# Solution key: limits and scaling of the 0-0 Franck–Condon factor

**Model and conventions.** A trap in a gate oxide gives its electron to the channel. State D has the electron on the trap, state A has it in the channel. Both potentials are harmonic, and the electronic coupling is independent of the nuclear coordinates, so the 0-0 term of the golden-rule rate is proportional to $F=|\langle 0_D|0_A\rangle|^2$. Frequencies $\omega$ are angular; a wavenumber $\tilde\nu$ means $\omega=2\pi c\tilde\nu$.

The assumed parameters are $\tilde\nu_D=$ 357 cm$^{-1}$, $\tilde\nu_A=$ 494 cm$^{-1}$, mode mass $m=$ 20 amu and displacement $d=$ 0.2 Å. Part 5 adds a second mode of assumed wavenumber 200 cm$^{-1}$ in both states and an assumed mixing angle $\theta=$ 0.3 rad.

## Part 1. General formula (5 marks)

Mass-weighted normal coordinates obey $Q_D=JQ_A+K$ with $J$ orthogonal. With $G=\mathrm{diag}(\omega_i/\hbar)$, each ground state is
$$\psi=\left(\frac{\det G}{\pi^N}\right)^{1/4}e^{-Q^TGQ/2}.$$
The product of the two states has the exponent
$$-\tfrac12\left[Q_A^TMQ_A+Q_A^TJ^TG_DK+K^TG_DJQ_A+K^TG_DK\right],\qquad M=J^TG_DJ+G_A.$$
Completing the square, integrating and squaring give
$$F=\frac{2^N\sqrt{\det G_D\det G_A}}{\det M}\,e^{-K^TBK},\qquad B=G_D-G_DJM^{-1}J^TG_D .$$
The Woodbury identity turns $B$ into $(G_D^{-1}+JG_A^{-1}J^T)^{-1}$.

For one mode, $K=\sqrt m\,d$ and
$$F=\frac{2\sqrt{\omega_D\omega_A}}{\omega_D+\omega_A}\,e^{-X},\qquad X=\frac{m\,\omega_D\omega_A d^2}{\hbar(\omega_D+\omega_A)} .$$

## Part 2. Dimensional analysis (3 marks)

The five quantities $m,\omega_D,\omega_A,d,\hbar$ contain three independent dimensions, which leaves two groups:
$$\xi=\ln\frac{\omega_D}{\omega_A},\qquad \delta^2=\frac{m\sqrt{\omega_D\omega_A}\,d^2}{\hbar}.$$
Substitution gives
$$F=s\,e^{-s\delta^2/2},\qquad s=\operatorname{sech}(\xi/2),\qquad X=s\delta^2/2 .$$
$F$ is even in $\xi$, so D and A may be exchanged. At fixed frequencies, $m$ and $d$ enter through $md^2$ alone.

For the model, $\xi=$ −0.325, $\delta^2=$ 9.96, $s=$ 0.9870, $X=$ 4.92 and $F=$ 0.00722.

## Part 3. Displacement and mass (3 marks)

- **Small $md^2$:** $F\simeq s(1-X)$.
- **Large $md^2$:** $-\ln F=X\left[1+\dfrac{\ln\cosh(\xi/2)}{X}\right]$, where the second term is the correction from the prefactor.

The regimes meet at $X=1$, that is at
$$d_1=\sqrt{\frac{\hbar(\omega_D+\omega_A)}{m\omega_D\omega_A}}.$$
This is 0.0902 Å at the assumed mass; at the assumed displacement the crossover mass is 4.07 amu.

Prefactor and exponential reduce $F$ equally at $d_2=d_1\sqrt{\ln\cosh(\xi/2)}=$ 0.0103 Å. The model has $d>d_1>d_2$, so displacement causes the larger reduction.

## Part 4. Frequency change (6 marks)

**Small change at fixed $\delta$.** From $s\simeq1-\xi^2/8$,
$$F\simeq e^{-\delta^2/2}\left[1-\frac{\xi^2}{8}\left(1-\frac{\delta^2}{2}\right)\right].$$
A small frequency change lowers $F$ for $\delta^2<2$ and raises it for $\delta^2>2$. The model lies in the second range.

Since $dF/ds=(1-s\delta^2/2)e^{-s\delta^2/2}$, for $\delta^2>2$ the maximum lies at $\cosh(\xi/2)=\delta^2/2$, with $F_{\max}=2/(e\delta^2)$. For the model's $\delta^2$ this means a frequency ratio of 97.3 and $F_{\max}=$ 0.0738.

The plot below shows $F$ against the frequency ratio at fixed $\delta^2=1$, $\delta^2=2$ and the model's $\delta^2=$ 9.96. For the two smaller values $F$ is largest at equal frequencies, whereas the model's curve has a minimum there, between two equal maxima at reciprocal frequency ratios.

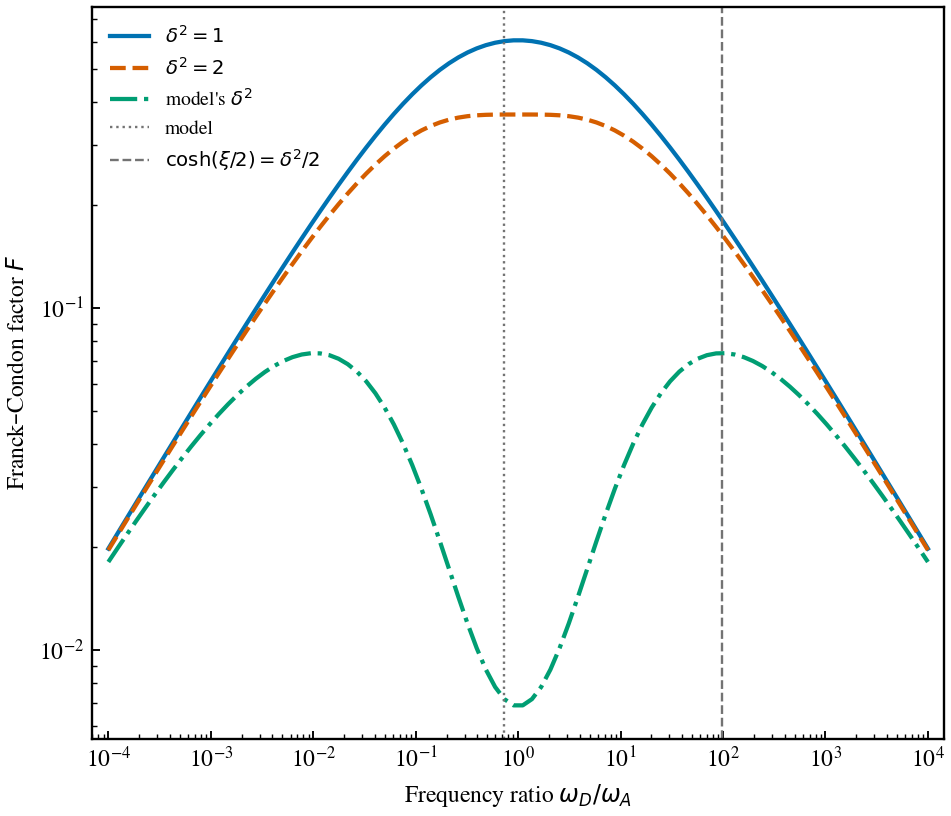

**Large change at fixed $\omega_A$ and $d$.** Let $g=m\omega_Ad^2/\hbar$. Expanding the one-mode formula to first order gives:

| Regime | Small quantity | $F$ |
|---|---|---|
| stiff D | $\epsilon=\omega_A/\omega_D$ | $2\sqrt\epsilon\,e^{-g}[1+(g-1)\epsilon]$ |
| soft D | $\rho=\omega_D/\omega_A$ | $2\sqrt\rho\,[1-(1+g)\rho]$ |

The corrections reach unit size at $\epsilon=1/|g-1|$ and $\rho=1/(1+g)$. Here $g=$ 11.7, which gives $\epsilon=$ 0.0933 and $\rho=$ 0.0786. For the prefactor alone, the large-change form $2e^{-|\xi|/2}$ equals the small-change limit 1 at a frequency ratio of 4. Exchanging D and A gives the limits in $\omega_A$.

**Classical analogue.** Minimising $\frac12k_Dx^2+\frac12k_A(x-d)^2$ over $x$ gives $\frac12\frac{k_Dk_A}{k_D+k_A}d^2$, which contains the harmonic mean of force constants. The quantum exponent is $X=m\omega_hd^2/(2\hbar)$ with the harmonic mean of *frequencies*, $\omega_h=2\omega_D\omega_A/(\omega_D+\omega_A)$. If $\omega_k$ denotes the frequency belonging to the harmonic-mean force constant, then
$$\frac{\omega_h}{\omega_k}=\sqrt{1+\tanh^2(\xi/2)}\simeq1+\frac{\xi^2}{8}.$$
Using $\omega_k$ therefore makes the exponent too small; the ratio here is 1.013.

## Part 5. Duschinsky mixing (8 marks)

Let the second mode have frequency $\omega_b$ in both states, let $K=(\sqrt m\,d,0)^T$, and let
$$J=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix}.$$
With $t=\sin^2\theta$ and $\Sigma=\omega_D+\omega_A$, the determinant is $\hbar^2\det M=2\omega_b\Sigma+t(\omega_D-\omega_b)(\omega_A-\omega_b)$. Evaluating $B_{11}$ as well gives
$$F=\frac{s}{R}\,e^{-Xn/R},\quad R=1+ut,\quad u=\frac{(\omega_D-\omega_b)(\omega_A-\omega_b)}{2\omega_b\Sigma},\quad n=1-\frac{t(\omega_A-\omega_b)}{2\omega_A}.$$

**Small angle.** To order $\theta^2$,
$$\ln\frac{F(\theta)}{F(0)}\simeq\theta^2(vX-u),\qquad v=\frac{\omega_D(\omega_A^2-\omega_b^2)}{2\omega_b\omega_A\Sigma}.$$
For $\omega_b<\omega_D,\omega_A$, both $u$ and $v$ are positive. Weak mixing then lowers $F$ below, and raises it above,
$$X_c=\frac uv=\frac{\omega_A(\omega_D-\omega_b)}{\omega_D(\omega_A+\omega_b)} .$$

**Near a full exchange of modes.** For $\theta=\pi/2-\varphi$,
$$\ln\frac{F}{F_\perp}\simeq\varphi^2\,\frac{(\omega_A-\omega_b)(\omega_D-\omega_b-2\omega_DX_\perp)}{(\omega_A+\omega_b)(\omega_D+\omega_b)},\qquad X_\perp=\frac{m\omega_D\omega_bd^2}{\hbar(\omega_D+\omega_b)},$$
where $F_\perp=\dfrac{2\omega_b\Sigma\,s}{(\omega_D+\omega_b)(\omega_A+\omega_b)}e^{-X_\perp}$. Since $R$ is linear in $t$, it is midway between its end values at $\theta=\pi/4$.

**Soft and stiff second mode, $t\ne0$.** Let $p=\omega_D\omega_A/\Sigma$ and $Y=m\omega_Dd^2/\hbar$. For small $\omega_b$, $R\simeq tp/(2\omega_b)+1-t/2$ and $n\simeq1-t/2$, so
$$F\simeq\frac{2\omega_b\,s}{tp}\left[1-(1+X)\frac{(2-t)\omega_b}{tp}\right].$$
For large $\omega_b$, $R\simeq t\omega_b/(2\Sigma)+1-t/2$ and $n=t\omega_b/(2\omega_A)+1-t/2$, so
$$F\simeq\frac{2\Sigma\,s}{t\omega_b}e^{-Y}\left[1+\frac{(2-t)(Y\omega_D-\Sigma)}{t\omega_b}\right].$$
The leading terms of $R$ equal 1 at $\omega_b=tp/2$ and $\omega_b=2\Sigma/t$, which mark the crossovers.

**Numbers.**

| Quantity | Value |
|---|---|
| soft crossover | 9.05 cm$^{-1}$ |
| stiff crossover | 1.95 × 10⁴ cm$^{-1}$ |
| $u$ | 0.136 |
| $X_c$ | 0.313 |
| exponent with mixing, $Xn/R$ | 4.73 |
| $F$ with mixing | 0.00858 |
| $F(\theta)/F(0)$ | 1.19 |

The assumed second mode lies between the two crossovers. Since $X>X_c$, the small-angle criterion predicts an increase of $F$, and the full two-mode formula confirms it.